# Velocity of a normal-domain wall in a current-biased nanowire

A straight superconducting wire of thickness $d$ and width $w$ lies on a substrate held at temperature $T_0$ and carries a constant current $I$. One part of the wire is normal and dissipates heat; the rest is superconducting. The velocity $v$ of the wall between the two parts follows from the heat balance of the wire. It is counted positive when the wall moves into the superconducting part.

## Premises and conventions

1. The temperature $T(x,t)$ depends on the coordinate $x$ along the wire and on time $t$. It is uniform over the cross-section, and electrons and lattice share it.
2. The thermal conductivity $k$ and the heat capacity per volume $C$ are constants with the same values in both parts.
3. The wire loses heat to the substrate through its lower face at the rate $h(T-T_0)$ per area, with constant $h$. The other faces are insulated.
4. Where $T>T_c$ the wire is normal and has the constant sheet resistance $R_s$. Where $T<T_c$ its resistance is zero. The switching temperature $T_c>T_0$ is taken as independent of the current, and switching involves no latent heat.
5. The current is uniform over the cross-section and is held at $I$ while the wall moves.
6. The wire is infinitely long. The normal part initially considered extends to $x\to-\infty$ and the superconducting part to $x\to+\infty$. A domain with two walls is treated after the single wall.

## Heat balance

Consider a slice of length $\mathrm{d}x$. Its volume is $wd\,\mathrm{d}x$, its contact area with the substrate is $w\,\mathrm{d}x$, and its normal resistance is $R_s\,\mathrm{d}x/w$. Four terms enter its energy balance:

- stored heat rises at the rate $C\,wd\,\mathrm{d}x\,\partial T/\partial t$;
- conduction along the wire brings in $k\,wd\,\mathrm{d}x\,\partial^2T/\partial x^2$, the difference of the Fourier heat currents through the two ends;
- the substrate removes $h\,w\,\mathrm{d}x\,(T-T_0)$;
- a normal slice receives the Joule power $I^2R_s\,\mathrm{d}x/w$.

Division by $wd\,\mathrm{d}x$ gives

$$
C\frac{\partial T}{\partial t}=k\frac{\partial^2T}{\partial x^2}-\frac{h}{d}(T-T_0)+\frac{I^2R_s}{w^2d}\,\Theta(T-T_c), \tag{1}
$$

where the step function $\Theta$ is 1 for positive and 0 for negative argument.

## Scaled form

Define the length, the time and the temperature variable

$$
\lambda=\sqrt{\frac{kd}{h}},\qquad \tau=\frac{Cd}{h},\qquad \theta=\frac{T-T_0}{T_c-T_0}. \tag{2}
$$

The wall sits at $\theta=1$ and the substrate temperature corresponds to $\theta=0$. With $y=x/\lambda$ and $\eta=t/\tau$, multiplication of (1) by $d/[h(T_c-T_0)]$ gives

$$
\frac{\partial\theta}{\partial\eta}=\frac{\partial^2\theta}{\partial y^2}-\theta+s\,\Theta(\theta-1),\qquad
s=\frac{I^2R_s}{w^2h(T_c-T_0)}. \tag{3}
$$

The number $s$ has a direct meaning. In a uniform, stationary normal wire the derivatives vanish and $\theta=s$. Thus $s$ is the temperature rise of the uniform normal state divided by the rise needed to reach $T_c$. This state is consistent with premise 4 if $s>1$, which is assumed from here on.

## Steadily moving wall

A wall that moves steadily at velocity $v$ has a temperature profile that keeps its shape:

$$
\theta(y,\eta)=f(z),\qquad z=y-u\eta,\qquad u=\frac{v\tau}{\lambda}. \tag{4}
$$

The origin is chosen so that the wall is at $z=0$, with the normal part at $z<0$. Since $\partial\theta/\partial\eta=-uf'$ and $\partial^2\theta/\partial y^2=f''$, equation (3) becomes

$$
f''+uf'-f+s\,\Theta(-z)=0. \tag{5}
$$

Four conditions accompany it.

- Far inside the superconducting part, $f\to0$ as $z\to+\infty$.
- Far inside the normal part, $f\to s$ as $z\to-\infty$.
- At the wall, $f(0)=1$ from both sides.
- The slope $f'$ is continuous at the wall. To see this, integrate (5) from $-\varepsilon$ to $+\varepsilon$. The terms $-f$ and $s\,\Theta(-z)$ are bounded and contribute nothing as $\varepsilon\to0$. The term $uf'$ contributes $u$ times the jump of $f$, which is zero. Hence the jump of $f'$ is zero as well.

## Solution on the two sides

On each side (5) is linear with constant coefficients. An exponential $e^{mz}$ solves its homogeneous part if

$$
m^2+um-1=0. \tag{6}
$$

The product of the two roots is $-1$ and their sum is $-u$. The discriminant $u^2+4$ is positive, so the roots are real, and their negative product gives them opposite signs. Call the negative root $-a$ with $a>0$. The positive root is then $1/a$, and the sum of the roots gives

$$
u=a-\frac1a,\qquad a=\frac{u+\sqrt{u^2+4}}{2}. \tag{7}
$$

Ahead of the wall, $z>0$, the growing exponential is excluded by $f\to0$. The condition $f(0)=1$ fixes the amplitude:

$$
f(z)=e^{-az},\qquad z>0. \tag{8}
$$

Behind the wall, $z<0$, the constant $s$ is a particular solution. The exponential $e^{-az}$ diverges as $z\to-\infty$ and is excluded. The condition $f(0)=1$ again fixes the amplitude:

$$
f(z)=s-(s-1)\,e^{z/a},\qquad z<0. \tag{9}
$$

These profiles satisfy every condition except continuity of the slope, and that condition determines the velocity.

## Matching the heat flux

The slope at the wall is $-a$ from (8) and $-(s-1)/a$ from (9). Equating them gives

$$
a=\frac{s-1}{a}\quad\Longrightarrow\quad a^2=s-1\quad\Longrightarrow\quad a=\sqrt{s-1}, \tag{10}
$$

where the positive root is taken because $a>0$. Insertion in (7) yields

$$
u=\sqrt{s-1}-\frac{1}{\sqrt{s-1}}=\frac{s-2}{\sqrt{s-1}}. \tag{11}
$$

The velocity unit follows from (2):

$$
\frac{\lambda}{\tau}=\sqrt{\frac{kd}{h}}\;\frac{h}{Cd}=\frac1C\sqrt{\frac{kh}{d}}.
$$

With $v=u\lambda/\tau$ the result is

$$
\boxed{\,v=\frac{1}{C}\sqrt{\frac{kh}{d}}\;\frac{s-2}{\sqrt{s-1}},\qquad s=\frac{I^2R_s}{w^2h(T_c-T_0)}>1\,} \tag{12}
$$

It remains to confirm that the assumed arrangement of normal and superconducting parts agrees with the temperature. The slope is $-ae^{-az}$ ahead of the wall and, by (10), $-ae^{z/a}$ behind it. Both are negative, so $f$ falls monotonically from $s$ to 0 and passes through 1 at $z=0$. The wire is therefore above $T_c$ everywhere behind the wall and below $T_c$ everywhere ahead of it, as premise 4 requires.

For $s>2$ the velocity is positive and the normal part grows. For $1<s<2$ it is negative and the normal part shrinks. At $s=2$ the wall is at rest.

## Two integral relations

The sign of the velocity can be obtained without the explicit profile. Multiply (5) by $f'$ and integrate over all $z$. The first term gives the difference of $f'^2/2$ between the two ends, which vanishes. The term $-ff'$ gives $s^2/2$, because $f$ falls from $s$ to 0. The source acts on $z<0$, where $f$ changes from $s$ to 1, and contributes $s(1-s)$. Therefore

$$
u\int_{-\infty}^{\infty}f'^2\,\mathrm{d}z=s(s-1)-\frac{s^2}{2}=\frac{s(s-2)}{2}. \tag{13}
$$

The integral on the left is positive, so $u$ has the sign of $s-2$. The profiles (8) and (9), with $s-1=a^2$, give

$$
\int_{-\infty}^{\infty}f'^2\,\mathrm{d}z=\frac a2+\frac{a^3}{2}=\frac{as}{2},
$$

and (13) then returns $u=(s-2)/a$, in agreement with (11).

Direct integration of (5) gives the energy balance. The term $f''$ integrates to zero and $uf'$ to $-us$, hence

$$
us=\int_{-\infty}^{\infty}\left[s\,\Theta(-z)-f\right]\mathrm{d}z=a^3-\frac1a. \tag{14}
$$

The first contribution, $a^3$, is the excess of Joule heating over cooling behind the wall. The second, $1/a$, is the heat lost to the substrate ahead of it. Their difference supplies the heat that warms newly covered wire from $\theta=0$ to $\theta=s$. When the loss ahead exceeds the excess behind, the wall retreats.

## Second derivation from the heating history

The velocity also follows from the heat deposited at earlier times, with no matching of slopes. For (3), a unit of heat released at a point spreads after the scaled time $r$ into

$$
G(y,r)=\frac{e^{-r}}{\sqrt{4\pi r}}\,e^{-y^2/(4r)}.
$$

The Gaussian describes diffusion, and the factor $e^{-r}$ describes loss to the substrate. Let the wall have moved at constant $u$ since the remote past and let it pass $y=0$ now. A bounded initial temperature has been damped to zero by the factor $e^{-r}$. At the time $r$ before now the wall was at $y=-ur$, and the region $y<-ur$ was heated at the rate $s$. The heat released then contributes, per unit of $r$,

$$
s\int_{-\infty}^{-ur}G(y,r)\,\mathrm{d}y=\frac s2\,e^{-r}\,\mathrm{erfc}\!\left(\frac{u\sqrt r}{2}\right)
$$

to the present temperature at $y=0$. That temperature must equal 1. With $r=q^2$ the condition reads

$$
1=\frac s2\int_0^\infty 2q\,e^{-q^2}\,\mathrm{erfc}\!\left(\frac{uq}{2}\right)\mathrm{d}q. \tag{15}
$$

Integration by parts uses $2q\,e^{-q^2}=-\mathrm{d}(e^{-q^2})/\mathrm{d}q$ and the derivative $-(u/\sqrt\pi)\,e^{-u^2q^2/4}$ of the error function term. The boundary term is 1, and the remaining Gaussian integral gives

$$
1=\frac s2\left[1-\frac{u}{\sqrt\pi}\int_0^\infty e^{-(1+u^2/4)q^2}\,\mathrm{d}q\right]=\frac s2\left[1-\frac{u}{\sqrt{u^2+4}}\right]. \tag{16}
$$

Hence $u/\sqrt{u^2+4}=(s-2)/s$, so $u$ and $s-2$ have the same sign. Squaring and collecting $u^2$ gives

$$
u^2\left[s^2-(s-2)^2\right]=4(s-2)^2,
$$

and the bracket equals $4(s-1)$. Thus $u^2=(s-2)^2/(s-1)$, and the sign condition selects (11).

## Dependence on the current

The wall is at rest at the current for which $s=2$:

$$
I_0=w\sqrt{\frac{2h(T_c-T_0)}{R_s}}. \tag{17}
$$

At this current $a=1$, and the profile decays over the same length $\lambda$ on both sides. The switching temperature then lies midway between $T_0$ and the temperature of the normal plateau.

With $i=I/I_0$ one has $s=2i^2$, and (12) becomes

$$
v=\frac{\lambda}{\tau}\,\frac{2(i^2-1)}{\sqrt{2i^2-1}},\qquad i>\frac{1}{\sqrt2}. \tag{18}
$$

The velocity increases with current throughout this range: $a=\sqrt{2i^2-1}$ increases with $i$, and $u=a-1/a$ increases with $a$. The derivative of $u$ with respect to $i$ at $i=1$ is 4, so to first order near the current of rest

$$
v\simeq\frac{4\lambda}{\tau}\,\frac{I-I_0}{I_0}.
$$

For $s\to\infty$ the ratio $u/\sqrt s$ tends to 1. The leading behaviour is then

$$
v\simeq\frac{I}{wC}\sqrt{\frac{kR_s}{d\,(T_c-T_0)}}. \tag{19}
$$

The substrate conductance has cancelled from this leading term, and the velocity is proportional to the current.

The two limiting forms of (18), the first-order expansion near $I_0$ and the high-current law (19), are plotted with the full result as $v\tau/\lambda$ against $I/I_0$; in these variables no material parameter has to be fixed. The full curve touches the straight line of the expansion at $I_0$ and falls below it on both sides. At high current it approaches the proportional law from below.

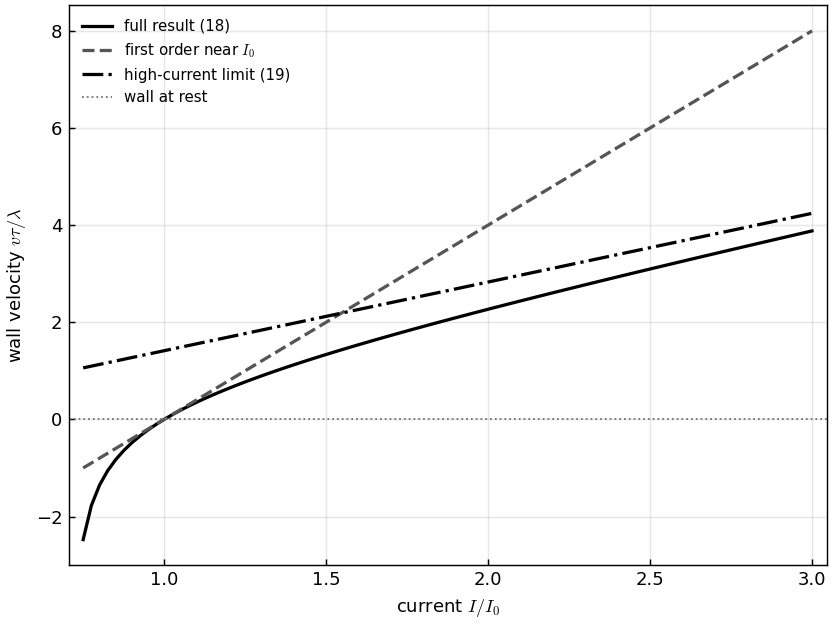

## Domain with two walls

Let a normal domain extend from $y_L$ to $y_R$, with scaled length $L=y_R-y_L$. The right wall moves at $+u$ and the left wall at $-u$. Consider the superposition

$$
\theta=f(y-y_R)+f(y_L-y)-s. \tag{20}
$$

The first two terms are the steady profiles of a right wall and of its mirror image. Their heat sources occupy $y<y_R$ and $y>y_L$. The constant $-s$ solves the linear equation with the uniform source $-s$. The three sources add up to $s$ inside the domain and to zero outside it. Equation (20) therefore solves the heat equation for a source that fills the domain.

At either edge, however, (20) gives

$$
\theta=1+f(-L)-s=1-(s-1)\,e^{-L/\sqrt{s-1}}
$$

instead of 1. The mismatch $\delta=(s-1)\,e^{-L/\sqrt{s-1}}$ vanishes as $L\to\infty$. In this limit the two walls move independently, and the physical domain length $\ell=\lambda L$ changes at the rate $2v$. The resistance $R_s\ell/w$ of the domain then changes at the rate

$$
\frac{\mathrm{d}R}{\mathrm{d}t}=\frac{2R_sv}{w}. \tag{21}
$$

The length that belongs to a chosen mismatch $\delta$ is

$$
\ell=\lambda\sqrt{s-1}\,\ln\frac{s-1}{\delta}. \tag{22}
$$

## Numerical illustration

Take a model wire with the geometry of an NbTiN detector line on silicon dioxide: thickness 8 nm, width 100 nm and substrate temperature 2.5 K. The material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| switching temperature $T_c$ | 10 K |
| sheet resistance $R_s$ | 400 Ω |
| thermal conductivity $k$ | 0.08 W/(m K) |
| heat capacity per volume $C$ | 10000 J/(m³ K) |
| substrate conductance $h$ | 500000 W/(m² K) |

The results below belong to this model and are not measured properties of NbTiN.

Equation (2) gives $\lambda$ = 35.8 nm and $\tau$ = 160 ps, so the velocity unit $\lambda/\tau$ is 224 m/s. The current of rest from (17) is 13.7 µA. The lower limit $s=1$ corresponds to 9.68 µA. Two bias currents, one on each side of $I_0$, give

| Current (µA) | $s$ | $u$ | $v$ (m/s) | Plateau temperature (K) |
|---|---|---|---|---|
| 12 | 1.54 | −0.634 | −142 | 14.0 |
| 16 | 2.73 | 0.555 | 124 | 23.0 |

At the lower current the wall retreats and the normal part shrinks. At the higher current it advances and the normal part grows.

For a domain with two walls at 16 µA, an edge mismatch of $\delta$ = 0.01 corresponds by (22) to a length of 243 nm. In the limit of independent walls the domain lengthens at 248 m/s, and by (21) its resistance rises at 994 Ω/ns.